# Tin coverage and cap loss on a mirror under vapour and ion cleaning

## Model, conventions, data

A TiO₂-capped mirror receives tin vapour and, at the same time, argon ions of 500 eV. Tin sits on the cap as a partial first layer. Fluxes count particles per mirror area and time. Yields count particles ejected per incident ion.

| Symbol | Meaning | Value |
|---|---|---|
| $F_n$ | flux of tin atoms that stick | given, 6 × 10¹² cm⁻² s⁻¹ |
| $F_i$ | ion flux | given, 10¹³ cm⁻² s⁻¹ |
| $Y_t$ | tin atoms ejected per ion on a tin-covered site | assumed, 0.8 |
| $Y_m$ | TiO₂ formula units ejected per ion on a bare cap site | assumed, 0.2 |
| $n_0$ | tin atoms per area in a full first layer | assumed, 10¹⁵ cm⁻² |
| $T$ | duration of the run | given, 7200 s |
| $L_{\max}$ | permitted cap loss per run | given, 2 nm |

The coverage $\theta$ is the tin content of the first layer divided by $n_0$, so $0\le\theta\le 1$. The number $s$ is the mean number of tin atoms that one incident ion adds to this layer. For a tin ion it is the probability of staying there. An argon ion brings no tin, so $s=0$ in this setting.

Premises:

1. Ions land uniformly: a fraction $\theta$ hits tin-covered sites, a fraction $1-\theta$ hits bare cap.
2. An ion on a tin-covered site ejects tin and no cap material. An ion on a bare site ejects cap material and no tin.
3. Tin sticks equally well everywhere and fills free sites of the first layer while $\theta<1$.
4. Evaporation, chemical etching, redeposition and mixing of tin into the cap are left out of the model.
5. The surface stays flat, and the cap loses Ti and O in the ratio 1:2. Cap loss is an average over the mirror area.

Conversion to thickness: the cap is modelled as rutile, with two formula units in a tetragonal cell. The volume per formula unit is

$$\Omega=\frac{a^2c}{2}.$$

With $a=$ 4.59308 Å and $c=$ 2.95889 Å at 295 K (compiled values, Burdett 1987), $\Omega=$ 31.2 Å³. A cap loss rate $R$, in formula units per area and time, thins the cap at the rate $\Omega R$.

## Wrong attempt

**This attempt contains an error. Its cap loss and its recommended ion flux are wrong.**

**W1.** Tin arrives at the rate $F_n$ and leaves at the rate $Y_tF_i\theta$. In the steady state the two are equal:

$$\theta_s=\frac{F_n}{Y_tF_i}.$$

This gives $\theta_s=$ 0.750.

**W2.** The ion flux on the mirror is $F_i$ and the cap has yield $Y_m$. Hence

$$R_{\text{wrong}}=Y_mF_i .$$

**W3.** Over the run the cap loses

$$L_{\text{wrong}}=\Omega Y_mF_iT,$$

which is 4.49 nm. This exceeds the permitted 2 nm.

**W4.** The ion flux is therefore to be lowered to

$$F_{\text{wrong}}=\frac{L_{\max}}{\Omega Y_mT},$$

which is 4.45 × 10¹² cm⁻² s⁻¹.

**Wrong answer:** the present flux overruns the cap budget, and the lower flux of W4 is the remedy.

## The symptom

Count the ions. By premise 2, each kind of ejected particle reveals how many ions struck its kind of site:

- Tin leaves at the rate $Y_tF_i\theta_s$. Division by $Y_t$ gives $F_i\theta_s$ ions per area and time on tin.
- W2 lets cap material leave at the rate $Y_mF_i$. Division by $Y_m$ gives $F_i$ ions per area and time on bare cap.

The sum is

$$F_i\theta_s+F_i=(1+\theta_s)F_i ,$$

or 1.75 times the ion flux that arrives. The attempt uses a fraction $\theta_s$ of the ions twice.

The limit $\theta_s\to1$ shows the same fault. No bare site is left to be hit, yet W2 still predicts the loss rate $Y_mF_i$.

## The faulty line

The fault is in **W2**. The yield $Y_m$ belongs to an ion that strikes bare cap. The flux of such ions is $(1-\theta_s)F_i$, not $F_i$. W2 lets the cap erode at its full bare-surface yield beneath the tin.

W1 is sound. W3 and W4 inherit the error.

## Mended derivation

**Step 1: tin balance.** Keep $s$ general for the moment. Tin is gained from vapour and ions, and lost by sputtering from covered sites:

$$n_0\frac{d\theta}{dt}=F_n+sF_i-Y_tF_i\theta .$$

**Step 2: steady state.** Setting the left side to zero gives

$$\theta_s=\frac{F_n+sF_i}{Y_tF_i}.$$

The first layer stays incomplete if $\theta_s<1$, that is, if

$$F_n+sF_i<Y_tF_i .$$

For argon, $s=0$ and the condition becomes $F_i>F_n/Y_t$. The threshold is 7.50 × 10¹² cm⁻² s⁻¹. The given ion flux lies above it.

**Step 3: approach to the steady state.** The balance is linear in $\theta$. From an initial coverage $\theta_0$ its solution is

$$\theta(t)=\theta_s+(\theta_0-\theta_s)e^{-t/\tau},\qquad \tau=\frac{n_0}{Y_tF_i}.$$

Every deviation decays, so the steady state is stable. Here $\tau=$ 125 s. For $0\le\theta_0\le1$ and $\theta_s<1$, the coverage stays between $\theta_0$ and $\theta_s$, which keeps the premises on $\theta$ satisfied.

**Step 4: cap loss.** Ions reach bare cap at the rate $(1-\theta_s)F_i$. Each ejects $Y_m$ formula units on average:

$$R=Y_mF_i(1-\theta_s).$$

Insert $\theta_s$:

$$R=Y_m\left[\left(1-\frac{s}{Y_t}\right)F_i-\frac{F_n}{Y_t}\right].$$

For argon this reduces to

$$\boxed{R=Y_m\left(F_i-\frac{F_n}{Y_t}\right)},\qquad F_i>\frac{F_n}{Y_t}.$$

Reading: removing the tin supply $F_n$ takes $F_n/Y_t$ ions per area and time. The remaining ions erode the cap.

**Step 5: repeat the ion count.** Tin accounts for $\theta_sF_i$ ions and bare cap for $(1-\theta_s)F_i$. The sum is $F_i$. At $\theta_s\to1$ the cap loss goes to zero. Both symptoms are gone.

## Size of the error

The model values give, for a run that starts at the steady coverage:

| Quantity | Wrong | Mended |
|---|---|---|
| cap thinning rate (nm/s) | 6.24 × 10⁻⁴ | 1.56 × 10⁻⁴ |
| cap loss per run (nm) | 4.49 | 1.12 |

The ratio of the two results is

$$\frac{R_{\text{wrong}}}{R}=\frac{1}{1-\theta_s},$$

here 4. It grows without bound as $\theta_s\to1$.

The difference is

$$R_{\text{wrong}}-R=Y_mF_i\theta_s=\frac{Y_m}{Y_t}F_n .$$

For argon it does not depend on the ion flux, as long as $F_i$ stays above the threshold. Over the run it amounts to 3.37 nm of cap that the wrong attempt removes on paper.

**Start from a clean mirror.** With $\theta_0=0$ the cap is more exposed at first. Integrating $\Omega Y_mF_i[1-\theta(t)]$ from 0 to $T$ gives

$$L=\Omega Y_mF_i\left[(1-\theta_s)T+\theta_s\tau\left(1-e^{-T/\tau}\right)\right].$$

The second term is the start-up loss, 0.0585 nm. The total is 1.18 nm, below the permitted 2 nm. The present ion flux meets the budget, contrary to the wrong answer.

## What the wrong remedy does

The flux of W4 lies below the threshold $F_n/Y_t$. Even at $\theta=1$, sputtering then removes less tin than arrives, so no submonolayer steady state exists.

The time to close the first layer on a clean mirror follows from the tin balance with $F_i=F_{\text{wrong}}$:

$$t_1=\int_0^1\frac{n_0\,d\theta}{F_n-Y_tF_{\text{wrong}}\theta}
=-\frac{n_0}{Y_tF_{\text{wrong}}}\ln\left(1-\frac{Y_tF_{\text{wrong}}}{F_n}\right).$$

The result is $t_1=$ 253 s, shorter than the run. The attempt to spare the cap buries it under tin.

The mended rate gives the correct upper limit on the ion flux. For a run that starts at the steady coverage, set $\Omega RT=L_{\max}$ and solve:

$$F_{\max}=\frac{L_{\max}}{\Omega Y_mT}+\frac{F_n}{Y_t}.$$

This is 1.20 × 10¹³ cm⁻² s⁻¹, above the present flux. The permitted window is

$$\frac{F_n}{Y_t}<F_i\le F_{\max}.$$

The first term of $F_{\max}$ is the flux of W4. The wrong attempt omits the ions spent on tin.

Step 4 gives the mended cap loss per run $\Omega RT$, plotted here with the wrong loss of W3 against the ion flux from the threshold $F_n/Y_t$ upwards, for runs of 7200 s that start at the steady coverage, with $F_n=$ 6 × 10¹² cm⁻² s⁻¹, $Y_t=$ 0.8 and $Y_m=$ 0.2 held fixed. The mended line rises from zero at the threshold and reaches the permitted 2 nm at $F_{\max}$. The wrong line runs parallel to it and lies above the permitted loss over the whole range shown.

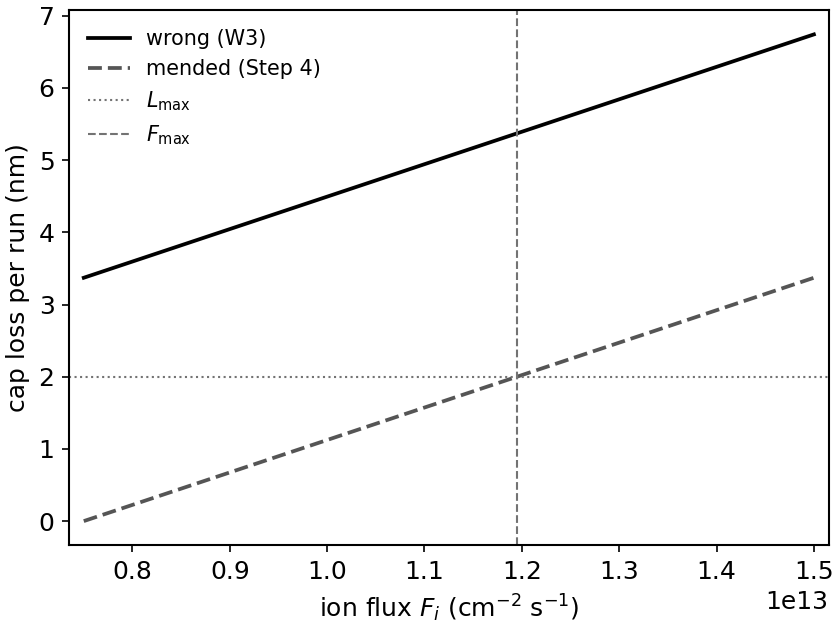

## A check that separates the two formulas

Double $F_i$ at fixed $F_n$ and fixed ion energy, and wait for the new steady state. The wrong formula predicts twice the cap loss rate. The mended one gives

$$\frac{R(2F_i)}{R(F_i)}=\frac{2F_i-F_n/Y_t}{F_i-F_n/Y_t}=\frac{2-\theta_s}{1-\theta_s},$$

with $\theta_s$ taken at the original flux. In this model the factor is 5. The ion flux on tin stays at $F_n/Y_t$, because the tin supply has not changed, so the ion flux on bare cap rises by the full added flux.

## Variant: tin ions instead of argon

Now $s>0$, and $Y_t$ and $Y_m$ denote the yields for tin ions. The ion flux now both adds and removes tin. For $s<Y_t$ the condition $\theta_s<1$ becomes

$$F_i>\frac{F_n}{Y_t-s}.$$

For $s\ge Y_t$ and $F_n>0$ no ion flux meets it: an ion then brings at least as much tin as it can remove.

The slip of W2 now overstates the cap loss rate by

$$Y_mF_i\theta_s=\frac{Y_m}{Y_t}\left(F_n+sF_i\right),$$

which grows with the ion flux. The ratio of wrong to mended rate is again $1/(1-\theta_s)$.